# Scaling condition for universal relaxation

A capture–emission time (CET) map whose density is a power of the capture time multiplied by a function of the ratio of emission to capture time gives recovery curves that depend on recovery time through $\xi=t_r/t_s$ alone, once each curve is divided by its value at the end of stress. Here $t_s$ is the stress time and $t_r$ the recovery time. This collapse is what "universal relaxation" means on this page.

## Premises and conventions

The system is a model $\mathrm{HfO_2}$ nMOSFET. Positive gate bias fills electron traps in the oxide, and the trapped negative charge shifts the threshold voltage upwards. Recovery takes place at a lower, fixed gate bias.

1. **Kinetics.** Every trap is empty before stress. At the stress bias it captures an electron with time constant $\tau_c$ and does not emit. At the recovery bias it emits with time constant $\tau_e$ and does not capture. Temperature and both bias levels are the same for all curves.
2. **Additivity.** Filled traps contribute independently to the shift. If all traps with time constants in $d\ln\tau_c\,d\ln\tau_e$ are filled, they contribute $g(\tau_c,\tau_e)\,d\ln\tau_c\,d\ln\tau_e$. Logarithms are natural, and $g\ge 0$ is a voltage.
3. **Recoverable part.** $R(t_s,t_r)$ is the shift from the traps in this map. Any permanent shift has been subtracted.
4. **Scaling form.** For all positive $\tau_c$ and $\tau_e$,

$$g(\tau_c,\tau_e)=\left(\frac{\tau_c}{t_0}\right)^{n} f\!\left(\frac{\tau_e}{\tau_c}\right),\qquad n>0 ,$$

where $t_0$ is a fixed reference time that keeps the power dimensionless, $f\ge0$ is a voltage, and

$$\Phi=\int_0^\infty f(r)\,\frac{dr}{r}\quad\text{is finite and positive.}$$

## Step 1: from trap kinetics to the shift

During stress the occupancy $p$ of a trap obeys $dp/dt=(1-p)/\tau_c$ with $p(0)=0$, so $p(t_s)=1-e^{-t_s/\tau_c}$. During recovery $dp/dt=-p/\tau_e$, which multiplies this value by $e^{-t_r/\tau_e}$. Summing over the map gives

$$R(t_s,t_r)=\int_0^\infty\!\frac{d\tau_c}{\tau_c}\int_0^\infty\!\frac{d\tau_e}{\tau_e}\;g(\tau_c,\tau_e)\;a\!\left(\frac{t_s}{\tau_c}\right)b\!\left(\frac{t_r}{\tau_e}\right),$$

with $a(x)=1-e^{-x}$ and $b(y)=e^{-y}$. These are the **exponential kernels**.

The **step kernels** replace them by sharp switches: $a=1$ for $\tau_c<t_s$ and zero otherwise, $b=1$ for $\tau_e>t_r$ and zero otherwise. The shift is then the integral of the map over a rectangle in logarithmic times:

$$R(t_s,t_r)=\int_0^{t_s}\!\frac{d\tau_c}{\tau_c}\int_{t_r}^\infty\!\frac{d\tau_e}{\tau_e}\;g(\tau_c,\tau_e).$$

In both cases $a$ and $b$ depend on ratios of times. Step 2 uses this property and treats both cases together.

## Step 2: measure all times in units of the stress time

Substitute $\tau_c=t_s u$ and $\tau_e=t_s v$ at fixed $t_s$. Each factor transforms as follows:

- $d\tau_c/\tau_c=du/u$ and $d\tau_e/\tau_e=dv/v$
- $g=(t_s/t_0)^n\,u^n f(v/u)$
- $a(t_s/\tau_c)=a(1/u)$
- $b(t_r/\tau_e)=b(\xi/v)$, with $\xi=t_r/t_s$

The factor $(t_s/t_0)^n$ leaves the integral, and the rest contains $t_s$ and $t_r$ through $\xi$ alone:

$$\boxed{R(t_s,t_r)=\left(\frac{t_s}{t_0}\right)^{n}H(\xi)},\qquad
H(\xi)=\int_0^\infty\!\frac{du}{u}\int_0^\infty\!\frac{dv}{v}\;u^n f\!\left(\frac vu\right)a\!\left(\frac1u\right)b\!\left(\frac{\xi}{v}\right).$$

## Step 3: when the normalisation exists

Dividing by $R(t_s,0)$ requires a finite, positive $H(0)$. At $\xi=0$ the emission factor is $b=1$. With $r=v/u$ at fixed $u$, the double integral factorises:

$$H(0)=\Phi\int_0^\infty u^{n-1}\,a\!\left(\frac1u\right)du .$$

**Step kernels.** The integral runs from 0 to 1 and gives $H(0)=\Phi/n$. It converges for every $n>0$.

**Exponential kernels.** With $x=1/u$ and one integration by parts,

$$\int_0^\infty x^{-n-1}\left(1-e^{-x}\right)dx=\frac1n\int_0^\infty x^{-n}e^{-x}\,dx=\frac{\Gamma(1-n)}{n},\qquad 0<n<1 .$$

The boundary term $-x^{-n}(1-e^{-x})/n$ vanishes at $x\to0$ because $n<1$, and at $x\to\infty$ because $n>0$. Hence $H(0)=\Phi\,\Gamma(1-n)/n$. For $n\ge1$ the integrand behaves as $x^{-n}$ near $x=0$ and the integral diverges. The condition is therefore $n>0$ for step kernels and $0<n<1$ for exponential kernels.

Under these conditions the prefactor cancels:

$$\frac{R(t_s,t_r)}{R(t_s,0)}=\frac{H(\xi)}{H(0)}\equiv\rho(\xi).$$

This is the collapse: curves for different stress times coincide when plotted against $\xi$.

## Step 4: reading the map back from the curves

From here on the kernels are steps and $g$ is continuous. Differentiating the rectangle integral with respect to its upper limit $\ln t_s$ and its lower limit $\ln t_r$ gives

$$g(t_s,t_r)=-\frac{\partial^2R}{\partial\ln t_s\,\partial\ln t_r}.$$

Let $D=\xi\,d/d\xi$. Acting on a function of $\xi$, $\partial/\partial\ln t_r$ equals $D$ and $\partial/\partial\ln t_s$ equals $-D$. For $R=(t_s/t_0)^nH(\xi)$ this yields

$$g(t_s,t_r)=\left(\frac{t_s}{t_0}\right)^n\left[D^2H-nDH\right],\qquad f(\xi)=D^2H(\xi)-n\,DH(\xi).$$

So a shift of the form $(t_s/t_0)^nH(\xi)$ implies a density of the form in premise 4. Together with Step 2, the two forms are equivalent for step kernels.

## Step 5: a closed example

Take the recovery function

$$\rho(\xi)=\frac{1}{1+B\xi^{\beta}},\qquad B>0,\ \beta>0,$$

and write $z=B\xi^\beta$, so that $Dz=\beta z$. Then

$$D\rho=-\frac{\beta z}{(1+z)^2},\qquad D^2\rho=-\frac{\beta^2z(1-z)}{(1+z)^3}.$$

Inserting $H=H(0)\rho$ into the result of Step 4 gives

$$f=H(0)\,\frac{\beta z\left[(n-\beta)+(n+\beta)z\right]}{(1+z)^3}.$$

As $z\to0$ the square bracket tends to $n-\beta$. The density is therefore non-negative for all $\xi$ if and only if $n\ge\beta$. A fit with $\beta>n$ would require negative trap density in this model.

The example also shows that collapse alone is weaker than premise 4. Add two such maps with the same $\rho$ but different exponents $n_1\ne n_2$, both at least $\beta$, and positive amplitudes $A_1$ and $A_2$. The total shift is

$$R=\left[A_1\left(\frac{t_s}{t_0}\right)^{n_1}+A_2\left(\frac{t_s}{t_0}\right)^{n_2}\right]\rho(\xi),$$

which still collapses after normalisation. At a fixed ratio $\tau_e/\tau_c$, however, the density is a sum of two different powers of $\tau_c$ with positive coefficients, not a single power. Premise 4 is thus sufficient for collapse. It becomes necessary, for step kernels, when the amplitude $R(t_s,0)$ is also required to be a single power of $t_s$.

## Step 6: the first reading matters

Suppose the first reading comes at a fixed delay $t_M>0$ after stress and the curves are divided by that reading. Then

$$\frac{R(t_s,t_r)}{R(t_s,t_M)}=\frac{\rho(t_r/t_s)}{\rho(t_M/t_s)}.$$

The denominator depends on $t_s$ whenever $\rho$ varies over the values of $t_M/t_s$ concerned, and the curves then separate even though the map obeys premise 4. Two remedies follow from the formula: extrapolate to $t_r=0$, or divide by the reading at one common value of $\xi$.

## Numerical illustration: $\mathrm{HfO_2}$ nMOSFET under positive bias

The model device uses step kernels and the recovery function of Step 5. Its parameters are assumed: $n$ = 0.2, $\beta$ = 0.18, $B$ = 2 and $H(0)$ = 8 mV, with $t_0$ = 1 s. They satisfy $n>\beta$, so the density is non-negative. The results below belong to this model.

The recoverable shift is $R=(t_s/t_0)^nH(0)/(1+B\xi^\beta)$. Half of it has recovered when $B\xi^\beta=1$, at

$$t_{1/2}=B^{-1/\beta}\,t_s .$$

Three devices are stressed for different times and then recover for $t_r$ = 10 s:

| $t_s$ (s) | $\xi$ | $R(t_s,0)$ (mV) | $R(t_s,t_r)$ (mV) | $\rho(\xi)$ | $t_{1/2}$ (s) |
|---|---|---|---|---|---|
| 10 | 1 | 12.7 | 4.23 | 0.333 | 0.213 |
| 1000 | 0.0100 | 31.8 | 17.0 | 0.534 | 21.3 |
| 100000 | 1.00 × 10⁻⁴ | 80 | 57.9 | 0.724 | 2130 |

At equal recovery time the remaining fractions differ, because the devices sit at different $\xi$. At equal $\xi$ they agree: for $t_r=t_s$, each device retains the fraction $1/(1+B)$ = 0.333. The half-recovery time is the same multiple of the stress time in every row, $t_{1/2}/t_s$ = 0.0213.

Now divide by a first reading at $t_M$ = 1 ms instead of the value at $t_r=0$. At $\xi=1$ the apparent remaining fraction is 0.460 after the shortest stress and 0.358 after the longest. The difference comes from the fixed delay alone, since the underlying map is the same.

How far does a fixed delay before the first reading pull the normalised curves apart? The plot shows the recovery curves of the three devices against $\xi$, each divided by its reading at $t_M$ = 1 ms, together with $\rho(\xi)$, for $\beta$ = 0.18 and $B$ = 2. The delayed normalisation gives three separate curves, all above $\rho$ and closest to it after the longest stress, whereas division by the value at $t_r=0$ puts all three devices on the single curve $\rho$.

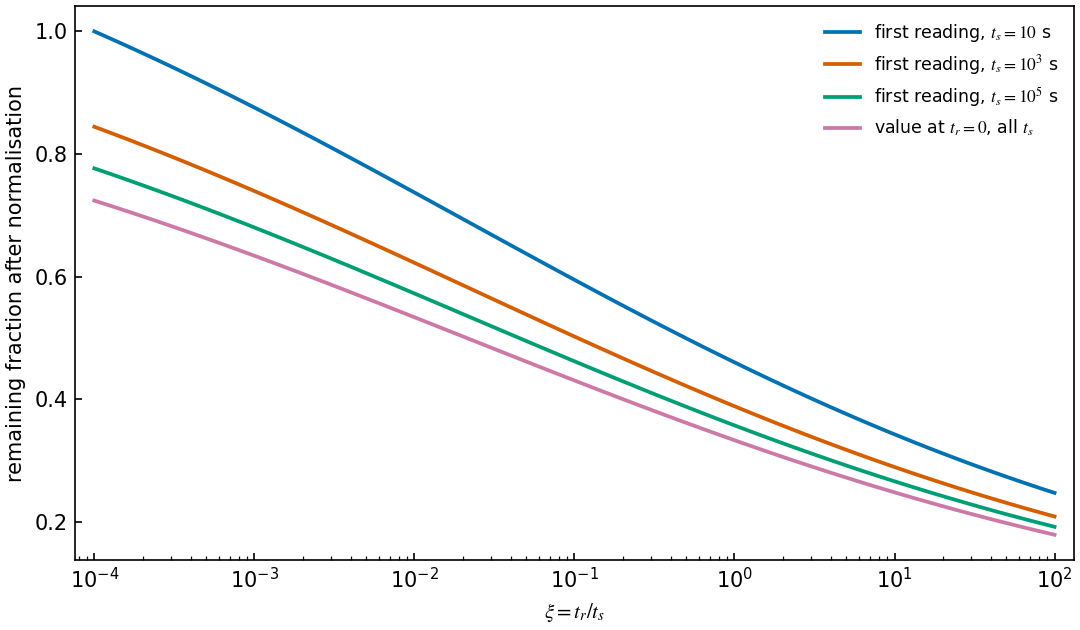

